# Why an electron with more than the gap energy can fail to make a pair

**Claim:** A conduction electron whose kinetic energy $E$ exceeds the band gap $E_g$ can spend that energy on lifting a valence electron across the gap.

The process, impact ionisation, leaves two conduction electrons and a hole. The figure tests the claim in a model with parabolic, isotropic bands and equal electron and hole masses, $m_c=m_v$. The incoming electron's momentum $K$ must be passed on in full to the three products. The horizontal axis is the share of $K$ that the two electrons carry along its direction; the hole takes the rest.

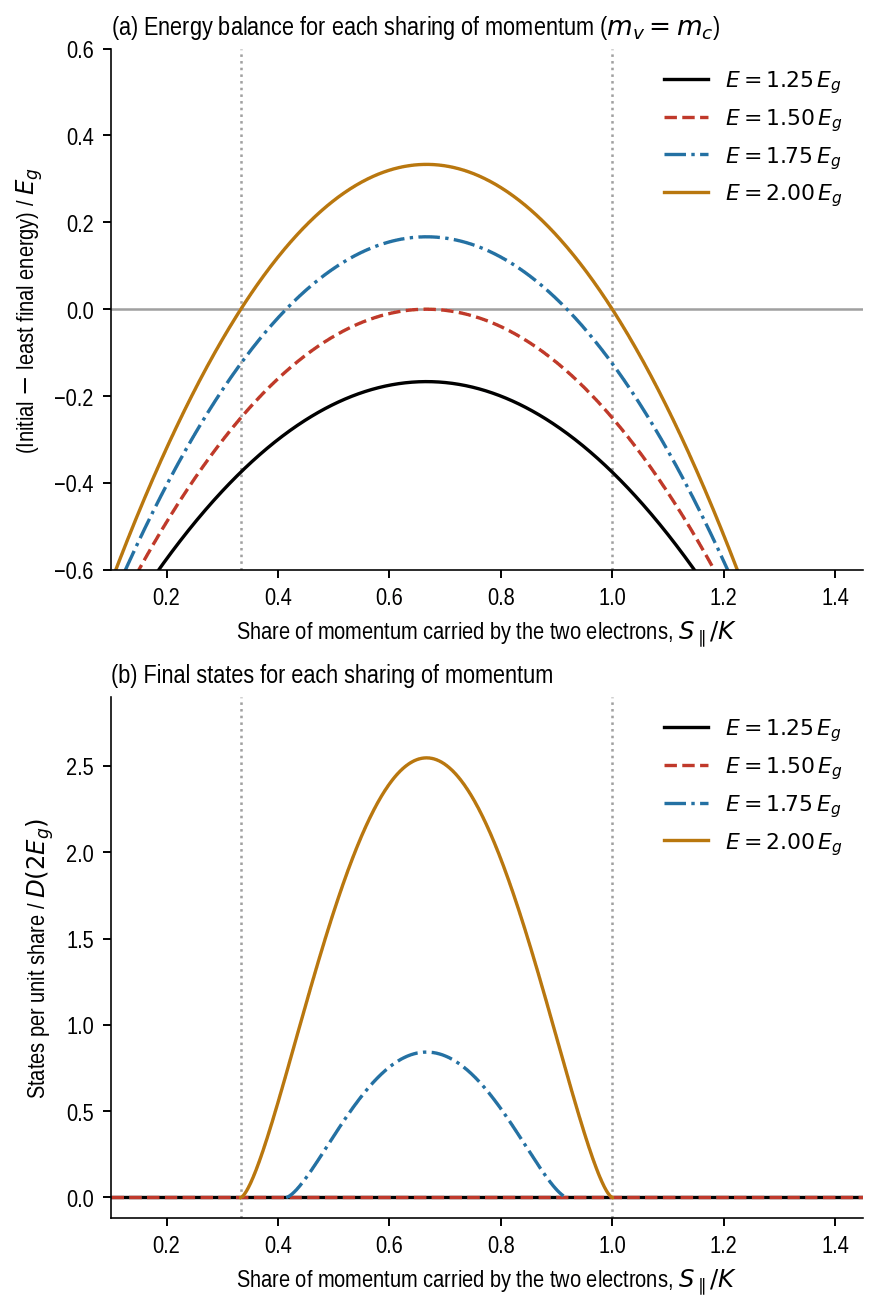

**What limits it:** Follow the black curve in panel (a). This electron has a quarter of a gap more than the claim asks for, yet no sharing of momentum brings the curve up to the zero line. Even the cheapest final state costs more than the electron has, so in panel (b) its count of final states is zero everywhere.

The missing energy is tied up in motion. Compare the tops of the black and orange curves: the incoming energy differs by $0.75\,E_g$, but the tops differ by only about $0.5\,E_g$. Of each added unit of energy, two thirds help to pay for the gap. The other third has to remain kinetic.

The position of the tops shows why. Read the share there and divide it equally between the two electrons: each carries as much momentum as the hole. With equal masses, all three products then move at one velocity, which is the cheapest way to carry $K$. Their kinetic energy is that of a single body of three masses,

$$\frac{K^2}{2(3m_c)}=\frac{E}{3}.$$

Only $\tfrac23E$ is available for the gap, however the momentum is shared. To find the energy at which the process becomes possible, divide the black curve's shortfall at its top by $\tfrac23$ and add the result to $1.25\,E_g$. You arrive at another of the drawn energies, whose curve just touches zero.

That curve still has no height in panel (b). Its energy balance closes for one arrangement of the momenta only, and a single point has no volume in the space of final states. States appear once there is energy to spare for relative motion, as the blue and orange humps show.

The claim becomes accurate in one limit. A very heavy hole can absorb the momentum at almost no kinetic cost, and the threshold then falls towards $E_g$.